\section*{Sintering constants of different order in one Arrhenius plot}

\subsection*{The system}

\textbf{Lecturer.} Take Pd nanocrystals on an Al$_2$O$_3$ film, the charge-storage layer of a model memory stack, annealed in H$_2$ at constant temperature. The dispersion $D$ is the number of surface Pd atoms divided by the number of all Pd atoms, so it is a pure number. Sintering lowers it from $D_0$ towards a residual value $D_{\mathrm{eq}}$, and the model's rate law is
\begin{equation}
-\frac{dD}{dt}=k_s\,(D-D_{\mathrm{eq}})^m ,\qquad D_0>D_{\mathrm{eq}}>0 .
\label{gple}
\end{equation}
Both anneals start at $D_0=$ 0.40, and we use an assumed $D_{\mathrm{eq}}=$ 0.10 at both temperatures. The readings are made up for this exercise:

\begin{center}
\begin{tabular}{lccc}
Anneal & Temperature (K) & Time (s) & $D$ \\
\hline
cold & 850 & 40 & 0.25 \\
cold & 850 & 120 & 0.175 \\
hot & 950 & 10 & 0.25 \\
hot & 950 & 40 & 0.16
\end{tabular}
\end{center}

\subsection*{A wrong attempt}

\textbf{Student.} You have marked my activation energy as wrong, and I would like to defend it. Here is the wrong attempt in full. The report on the cold anneal uses $m=1$, and the report on the hot anneal uses $m=2$. I integrated the rate law for each:
\begin{equation}
D-D_{\mathrm{eq}}=(D_0-D_{\mathrm{eq}})\,e^{-k_s t}\qquad (m=1),
\label{one}
\end{equation}
\begin{equation}
\frac{1}{D-D_{\mathrm{eq}}}=\frac{1}{D_0-D_{\mathrm{eq}}}+k_s t\qquad (m=2).
\label{two}
\end{equation}
From the first reading of each anneal I get $k^{(1)}_{\mathrm c}=$ 0.0173 s$^{-1}$ for the cold one and $k^{(2)}_{\mathrm h}=$ 0.333 s$^{-1}$ for the hot one. The superscript is the order. Then I take the two-point Arrhenius formula:
\begin{equation}
E_{\mathrm{wrong}}=\frac{k_{\mathrm B}\,\ln\!\left(k^{(2)}_{\mathrm h}/k^{(1)}_{\mathrm c}\right)}{1/T_{\mathrm c}-1/T_{\mathrm h}} .
\label{wrong}
\end{equation}
That gives 2.06 eV. Both constants are in s$^{-1}$, so the logarithm has a pure number in it. What is there to object to?

\subsection*{The symptom}

\textbf{Lecturer.} Write the same dispersions in percent and repeat the calculation.

\textbf{Student.} That is bookkeeping. It cannot change an energy barrier.

\textbf{Lecturer.} That is the criterion I want to use. Let $D'=cD$ and $D'_{\mathrm{eq}}=cD_{\mathrm{eq}}$, with $c=$ 100 for percent. Multiplying the rate law (\ref{gple}) by $c$ gives
\begin{equation}
-\frac{dD'}{dt}=c\,k_s(D-D_{\mathrm{eq}})^m
=c^{\,1-m}k_s\,(D'-D'_{\mathrm{eq}})^m ,
\label{scale}
\end{equation}
so the constant becomes $k'_s=c^{\,1-m}k_s$.

\textbf{Student.} For $m=1$ nothing happens. For $m=2$ the constant is divided by $c$, so my hot value falls to 0.00333 s$^{-1}$. My activation energy is now −1.15 eV. It has changed sign!

\textbf{Lecturer.} The same readings have given you two energies of opposite sign, and the difference between them is whether someone wrote a percent sign.

\textbf{Student.} Then we agree to use fractions and forbid percent. My first number stands.

\textbf{Lecturer.} Test it against your own data. Put your cold constant into the second-order law (\ref{two}), the law you use for the hot anneal. What does it predict for the cold anneal after 40 s?

\textbf{Student.} It predicts $D=$ 0.348, but the reading is 0.25. So the constant reproduces its own reading in the first-order law and misses it in the second-order law.

\subsection*{The faulty line}

\textbf{Lecturer.} Your integrations are sound. The faulty line is equation (\ref{wrong}). The two-point formula starts from
\begin{equation}
k_s=A\,e^{-E/(k_{\mathrm B}T)} ,
\label{arr}
\end{equation}
with $A$ and $E$ independent of temperature. Dividing the hot constant by the cold one removes $A$, provided that both constants carry the same $A$.

\textbf{Student.} It is the same metal on the same oxide in the same gas. Why should $A$ differ?

\textbf{Lecturer.} Because $A$ belongs to the rate law as well as to the material. The sintering rate is $k^{(1)}(D-D_{\mathrm{eq}})$ in one description and $k^{(2)}(D-D_{\mathrm{eq}})^2$ in the other. If both give the same rate at some $D$, then $k^{(2)}=k^{(1)}/(D-D_{\mathrm{eq}})$ there. The two constants differ by a factor that has nothing to do with temperature, and your formula turned that factor into an energy.

\subsection*{The mended derivation}

\textbf{Student.} So how do I choose the order?

\textbf{Lecturer.} Let the readings choose between your two candidates. Separating the variables in (\ref{gple}) gives, for any $m$,
\begin{equation}
k_s t=\int_{D}^{D_0}\frac{dx}{(x-D_{\mathrm{eq}})^m} .
\label{sep}
\end{equation}
The integral yields
\begin{equation}
k^{(1)}=\frac{1}{t}\ln\frac{D_0-D_{\mathrm{eq}}}{D-D_{\mathrm{eq}}},\qquad
k^{(2)}=\frac{1}{t}\left(\frac{1}{D-D_{\mathrm{eq}}}-\frac{1}{D_0-D_{\mathrm{eq}}}\right).
\label{ks}
\end{equation}
Within one anneal the temperature is fixed, so a suitable order must return the same constant from both readings.

\textbf{Student.} Here are all four readings, with $D$ as a fraction:

\begin{center}
\begin{tabular}{lccc}
Anneal & Time (s) & $k^{(1)}$ (s$^{-1}$) & $k^{(2)}$ (s$^{-1}$) \\
\hline
cold & 40 & 0.0173 & 0.0833 \\
cold & 120 & 0.0116 & 0.0833 \\
hot & 10 & 0.0693 & 0.333 \\
hot & 40 & 0.0402 & 0.333
\end{tabular}
\end{center}

The first-order constant falls during each anneal. The second-order constant repeats.

\textbf{Lecturer.} So for these readings and this $D_{\mathrm{eq}}$ we take $m=2$ at both temperatures:
\begin{equation}
E=\frac{k_{\mathrm B}\,\ln\!\left(k^{(2)}_{\mathrm h}/k^{(2)}_{\mathrm c}\right)}{1/T_{\mathrm c}-1/T_{\mathrm h}} .
\label{right}
\end{equation}
The result is 0.965 eV. In percent both constants are divided by the same $c$, and the ratio stays as it was.

\textbf{Student.} Wait. If I use $m=1$ for both first readings, I also get 0.965 eV. So the order did not matter after all, as long as I was consistent!

\textbf{Lecturer.} Look at the two readings you picked. Both have $D=$ 0.25. With the same $D_0$, $D_{\mathrm{eq}}$ and $m$, the integral in (\ref{sep}) is then the same number at both temperatures, whatever $m$ is. Hence $k_{\mathrm h}t_{\mathrm h}=k_{\mathrm c}t_{\mathrm c}$, and
\begin{equation}
E=\frac{k_{\mathrm B}\,\ln(t_{\mathrm c}/t_{\mathrm h})}{1/T_{\mathrm c}-1/T_{\mathrm h}}
\qquad\mbox{(times to the same $D$)} .
\label{iso}
\end{equation}
The order has dropped out. Now compare the anneals at equal times instead, at 40 s each.

\textbf{Student.} The dispersions are 0.25 and 0.16. First order gives 0.586 eV, and second order still gives 0.965 eV.

\textbf{Lecturer.} So consistency within each analysis does not make the resulting activation energies comparable. One person using $m=1$ and another using $m=2$ can report different energies from the same readings, with no difference in the material.

\subsection*{The size of the error}

\textbf{Student.} How much of my 2.06 eV was spurious?

\textbf{Lecturer.} Subtract (\ref{right}) from (\ref{wrong}). The hot constant cancels, and what is left is the ratio of the two cold constants. With $y=(D-D_{\mathrm{eq}})/(D_0-D_{\mathrm{eq}})$ at the cold reading, equation (\ref{ks}) gives
\begin{equation}
E_{\mathrm{wrong}}-E=\frac{k_{\mathrm B}}{1/T_{\mathrm c}-1/T_{\mathrm h}}
\left[\ln\frac{1}{D_0-D_{\mathrm{eq}}}+\ln\frac{1/y-1}{\ln(1/y)}\right].
\label{err}
\end{equation}
The first term contributes 0.838 eV and the second 0.255 eV. The total error is 1.09 eV, so your value is more than twice the mended one.

The plot below is the Arrhenius plot of the constants from the first reading of each anneal, with $D$ as a fraction, $D_0=$ 0.40 and $D_{\mathrm{eq}}=$ 0.10. The two lines of a single order are parallel, because both first readings have the same $D$. Your line joins the first-order constant at 850 K to the second-order constant at 950 K, so the gap between the orders makes it steeper.

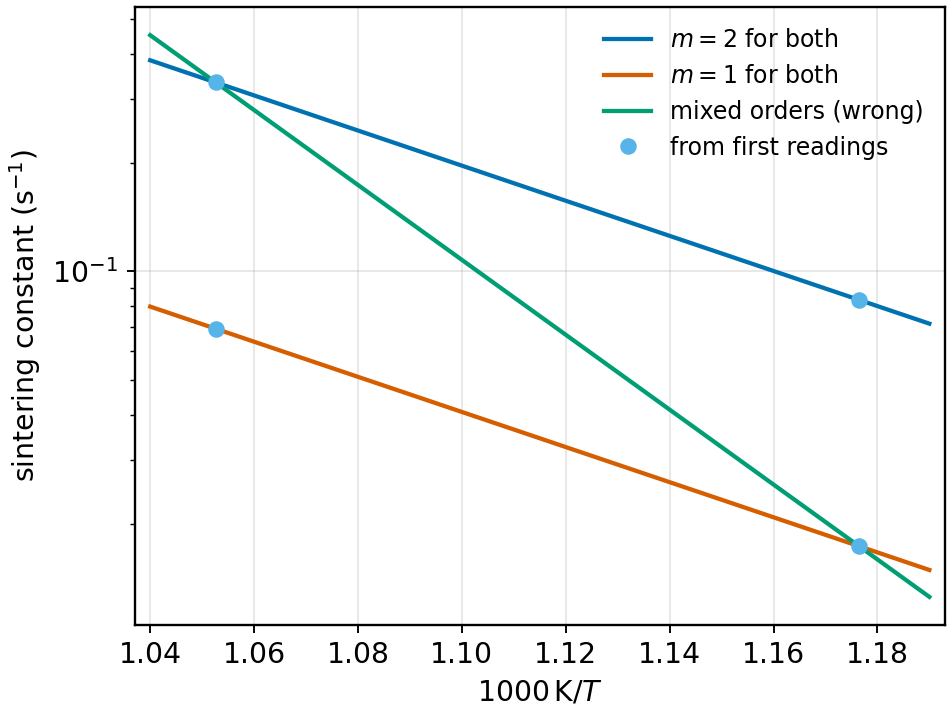

\textbf{Student.} The first term is the scale problem. Suppose I work with $D-D_{\mathrm{eq}}$ divided by its starting value. Then the hot constant becomes $k^{(2)}_{\mathrm h}(D_0-D_{\mathrm{eq}})$, and percent or fraction makes no difference. May I then mix the orders?

\textbf{Lecturer.} You remove the first term and keep the second. Your energy becomes 1.22 eV, which is still too high. The second term is positive for every $0<y<1$, because
\begin{equation}
\frac1y-1-\ln\frac1y=\int_1^{1/y}\left(1-\frac1u\right)du>0 .
\label{ineq}
\end{equation}
Normalising cures the dependence on units. It does not turn a first-order constant into a second-order one.

\subsection*{The drifting apparent order}

\textbf{Student.} Then I will avoid choosing $m$ and $D_{\mathrm{eq}}$ altogether. I fit $-dD/dt=\kappa D^n$ and let the data tell me $n$.

\textbf{Lecturer.} The data will tell you a different $n$ at each stage. On a plot of $\ln(-dD/dt)$ against $\ln D$, the local slope is the apparent order. From (\ref{gple}),
\begin{equation}
n=\frac{d\ln(-dD/dt)}{d\ln D}
=D\,\frac{d}{dD}\left[\ln k_s+m\ln(D-D_{\mathrm{eq}})\right]
=\frac{mD}{D-D_{\mathrm{eq}}} .
\label{napp}
\end{equation}

\textbf{Student.} With $m=2$ that is 2.67 at the start and 4.67 at the last cold reading. But a fit uses a whole range of $D$, and that should settle on one value.

\textbf{Lecturer.} It settles on a value that depends on the range. Draw the straight line through the two end points of the log-log plot. By the mean value theorem its slope equals the local $n$ somewhere between them. From the start to the last cold reading that slope is 3.35, which lies between your two values. A later range gives a larger slope, because
\begin{equation}
n=m\left(1+\frac{D_{\mathrm{eq}}}{D-D_{\mathrm{eq}}}\right)
\label{drift}
\end{equation}
rises as $D$ falls. As $D$ approaches $D_{\mathrm{eq}}$ from above, $n$ grows without bound, while $m$ stays at 2.

\textbf{Student.} So a large fitted order need not mean a new mechanism?

\textbf{Lecturer.} Under (\ref{gple}) it follows from leaving out $D_{\mathrm{eq}}$. It also brings your slip back. Setting $D_{\mathrm{eq}}=0$ and $m=n$ in (\ref{scale}) shows that $\kappa$ scales as $c^{\,1-n}$. Two ranges with different $n$ therefore give two coefficients whose ratio depends on the scale of $D$, and an Arrhenius plot of such coefficients repeats the fault of (\ref{wrong}).

\textbf{Student.} Then my rule is this. I compare values of $k_s$ obtained with one $m$ and one scale of $D$. If the reports used different orders, I go back to the readings and either refit them with a common order or, for equal $D_0$ and $D_{\mathrm{eq}}$, compare the times to the same $D$.

\textbf{Lecturer.} With $m=2$ as the common order, both routes give 0.965 eV for these readings.